Lecturer: Describe each resist flake in an i-line layer by one size, its diameter x. The density of sizes f(x) covers 0 < x < ∞. It rises as x^q up to x₀, falls as x^(−p) beyond it, and is continuous at x₀, with q > 0 and p > 1. Our flakes have p = 3.5. I assume q = 1 and x₀ = 500 nm, so the numbers below belong to this model.

Student: Why two pieces? One power law would be a smaller model.

Lecturer: Try x^a on the whole range. Its area is finite near zero if a > −1, and finite towards infinity if a < −1. No a satisfies both, so one power cannot have unit area. Two is the smallest number of powers that can.

Student: Then I have two prefactors to find.

Lecturer: Normalise each piece first, and one unknown remains. Call flakes below x₀ "small" and flakes above x₀ "large", with densities

small: s(x) = (q+1) x^q / x₀^(q+1) for x < x₀, zero above
large: l(x) = (p−1) x₀^(p−1) / x^p for x > x₀, zero below

Each has unit area. If a flake is small with probability w, then

f(x) = w s(x) + (1−w) l(x),

which has unit area for every w.

Student: With nothing else to go on, I would put w = 1/2.

Lecturer: Continuity is something else to go on. At x₀ your choice gives a height of 1/x₀ from below and 1.25/x₀ from above, so f jumps. Equal heights require

w (q+1) = (1−w)(p−1), hence w = (p−1)/(q+p).

Here w = 0.556. The common height is

f(x₀) = w (q+1)/x₀ = (q+1)(p−1)/((q+p) x₀),

or 0.00222 per nm. Since f rises before x₀ and falls after it, this is the peak density.

Student: If the peak is at x₀, shouldn't the mean be there too?

Lecturer: Compute it from the two classes. For p > 2 their means are

small: x₀ (q+1)/(q+2) = 333 nm
large: x₀ (p−1)/(p−2) = 833 nm

Weighting them by w and 1−w gives a mean of 556 nm, which is above x₀. The long tail outweighs the small flakes.

Student: That is one example. How do I know it agrees with the general statement?

Lecturer: Derive the general moment and compare. For n ≥ 0, integrating x^n f(x) over the two pieces gives

⟨x^n⟩ = f(x₀) x₀^(n+1) [1/(q+n+1) + 1/(p−n−1)].

The second integral converges if n < p−1. The bracket equals (q+p)/((q+n+1)(p−n−1)), and its numerator cancels the q+p in f(x₀):

⟨x^n⟩ = x₀^n (q+1)(p−1) / ((q+1+n)(p−1−n)), for 0 ≤ n < p−1.

At n = 0 this is 1, the unit area. At n = 1 it gives 556 nm, the mean we found from the two classes.

Student: And the second moment? I worked out q = 1, p = 3, and there it diverged.

Lecturer: It did, because n = 2 then equals p−1. In that case f is x/x₀² below x₀ and x₀²/x³ above it, and the mean is 4x₀/3. Flakes up to a size X > x₀ contribute

x₀² [1/4 + ln(X/x₀)]

to the second moment, which grows without limit as X increases. For our flakes p−1 = 2.50, so n = 2 is allowed. The formula gives ⟨x²⟩ = 2.50 x₀², and the standard deviation √(⟨x²⟩ − ⟨x⟩²) is 562 nm.

Student: So the steeper tail has cured the divergence.

Lecturer: It has moved it. The third moment needs p > 4, which our flakes do not meet. With our exponents, flakes up to X contribute

f(x₀) x₀⁴ [1/5 + 2(√(X/x₀) − 1)].

This is 20.2 x₀³ for X = 100 x₀ and 42.4 x₀³ for X = 400 x₀. The growth follows a square root instead of a logarithm, but it has no limit either.

Which moments settle as larger flakes are included? The plot shows what flakes up to X contribute to the second and third moments for our p = 3.5, and to the second moment for your p = 3, all with q = 1. Only our second moment levels off, towards 2.50 x₀²; your second moment keeps rising slowly, and our third moment rises much faster.

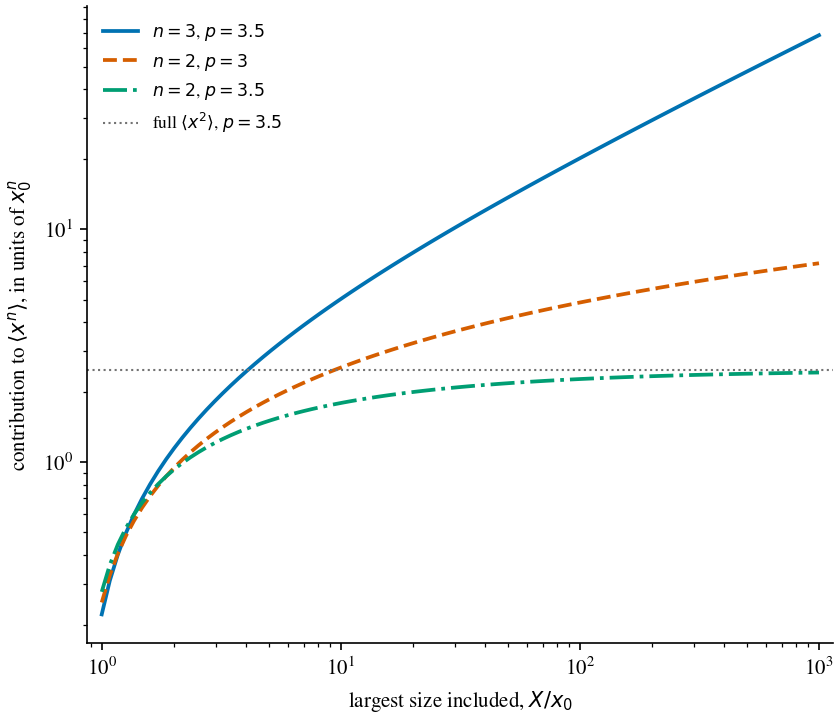

Student: I object. If I measure a thousand flakes, the average of x³ is a finite number.

Lecturer: It is, because a finite sum of finite sizes is finite. The divergence belongs to the density: the model has no finite expected value of x³ for that average to estimate. If you impose a largest size X, the third moment becomes finite, but its value then depends on the X you chose.

Student: And my w = 1/2 was simply wrong?

Lecturer: For these flakes, yes. The condition w = 1/2 means p−1 = q+1, or p = q+2. Your example with q = 1 and p = 3 satisfies it: there, half the flakes lie on each side of the peak. With p = 3.5 and the same q, the small class holds the larger share.